Second-order correction to the impulse approximation

Premises: an elastic classical collision with a free target at rest; V(r) is smooth, positive and decreasing. Θ is the centre-of-mass deflection, p the impact parameter, and Ec = E·M₂/(M₁+M₂), where E is the ion energy.

General result

With r₀ the turning point,
Θ = π − 2p ∫[r₀,∞] dr / (r² √(1 − V/Ec − p²/r²)).

Put ρ = r√(1 − V(r)/Ec) and ln r = ln ρ + g(ρ). The turning point becomes ρ = p, and
Θ = −2p ∫[p,∞] g′(ρ) dρ/√(ρ² − p²).

Iterating g = −½ ln(1 − V(r)/Ec) at fixed ρ gives
g = V(ρ)/(2Ec) + [1/(8Ec²ρ)] d(ρ²V²)/dρ + …

When F√(ρ² − p²) → 0 at infinity, integration by parts gives
p ∫[p,∞] F′ dρ/√(ρ² − p²) = d/dp ∫[p,∞] Fρ dρ/√(ρ² − p²).

Used once for the first term and twice for the second, with convergent integrals, this yields
Θ₁ = −(1/Ec) d/dp ∫[p,∞] V r dr/√(r² − p²)
Θ₂ = −[1/(4Ec²)] d/dp { (1/p) d/dp ∫[p,∞] V² r³ dr/√(r² − p²) }.

For V = C/r the last integral diverges, but d(ρ²V²)/dρ = 0 in g, so Θ₂ = 0.

Born–Mayer scaling

V = A exp(−r/a) leaves two dimensionless groups, s = p/a and λ = A/Ec. With modified Bessel functions K₀ and K₁,
Θ₁ = λ s K₀(s)
Θ₂ = λ² s [(3/2)K₀(2s) − sK₁(2s)].

Large s (distant collisions):
Θ₂/Θ₁ ≈ −(λ s e⁻ˢ/√2)[1 − 19/(16s)].
The small quantity is therefore (p/a)V(p)/Ec, not V(p)/Ec alone.

Small s, with λ → 0 taken first (γ is Euler's constant):
Θ₁ ≈ λs[ln(2/s) − γ]
Θ₂ ≈ λ²s[(3/2)(−ln s − γ) − 1/2].
Here Θ₂ is positive, and Θ₂/Θ₁ → 3λ/2 as s → 0.

Between the small-s and large-s limits the ratio Θ₂/Θ₁ changes sign; the figure shows it divided by λ, which leaves a function of s alone, together with its large-s form. The ratio crosses zero at s = 1.27, is most negative between s = 2 and 3, and then decays, with the large-s form merging into the full Bessel expressions.

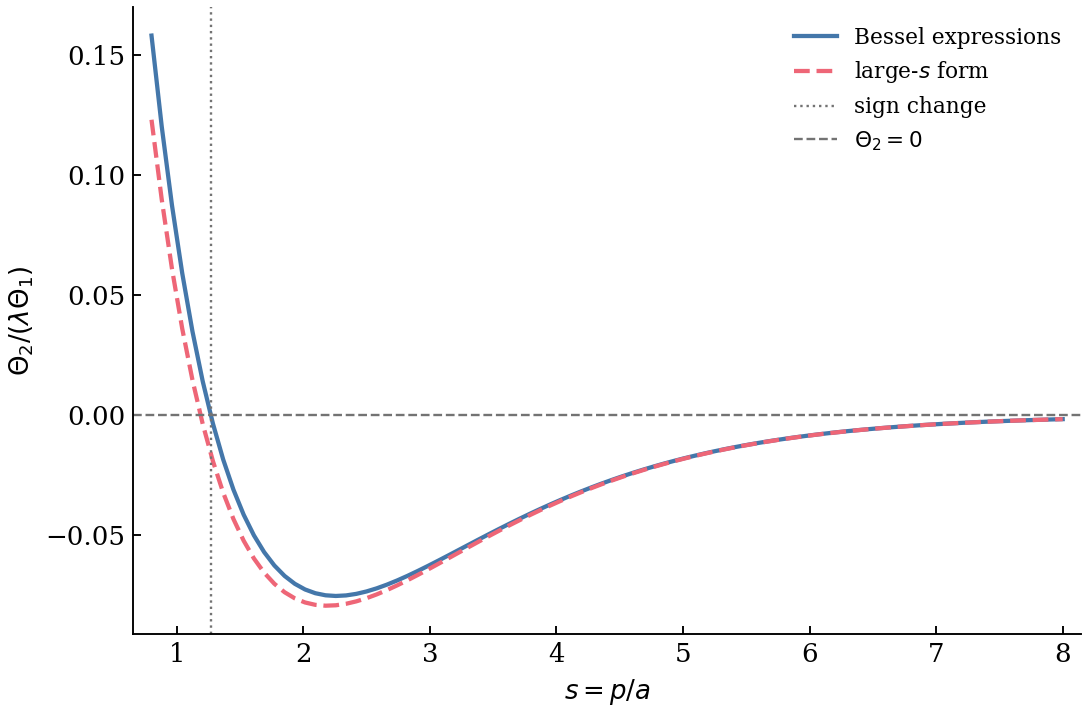

Large λ, with s → 0 taken first: let ℓ = ln λ. The head-on turning point is aℓ. Setting r/a = ℓ + u and using ∫[0,∞] [(1 − e⁻ᵘ)^(−1/2) − 1] du = 2 ln 2,
π − Θ ≈ (2s/ℓ)[1 + (2 ln 2)/ℓ].

Crossovers

• λ = 1: for p → 0, Θ tends to 0 below it (the ion passes over the finite barrier A) and to π above it. Θ₁ tends to 0 in both cases.
• s = 1.27: Θ₂ changes sign.
• |Θ₂|/Θ₁ = τ: at large s the leading condition is s = ln[λ/(√2 τ)] + ln s.

Numbers: Si on Si at 1 keV

Equal masses give Ec = 500 eV. The model pair has assumed parameters A = 1500 eV and a = 0.30 Å, so λ = 3 and the head-on turning point is 0.330 Å. The last column is the full integral, evaluated numerically; angles are in rad.

p (Å) | Θ₁ | Θ₂ | Θ₁ + Θ₂ | Θ
0.9 | 0.313 | −0.0585 | 0.254 | 0.263
1.2 | 0.134 | −0.0145 | 0.119 | 0.121
1.5 | 0.0554 | −0.00300 | 0.0524 | 0.0526

In each row Θ₂ is negative, so the impulse formula overestimates the deflection, and adding Θ₂ reduces the error. For a chosen tolerance τ = 10 %, the full Bessel expressions put the crossover at p = 1.24 Å.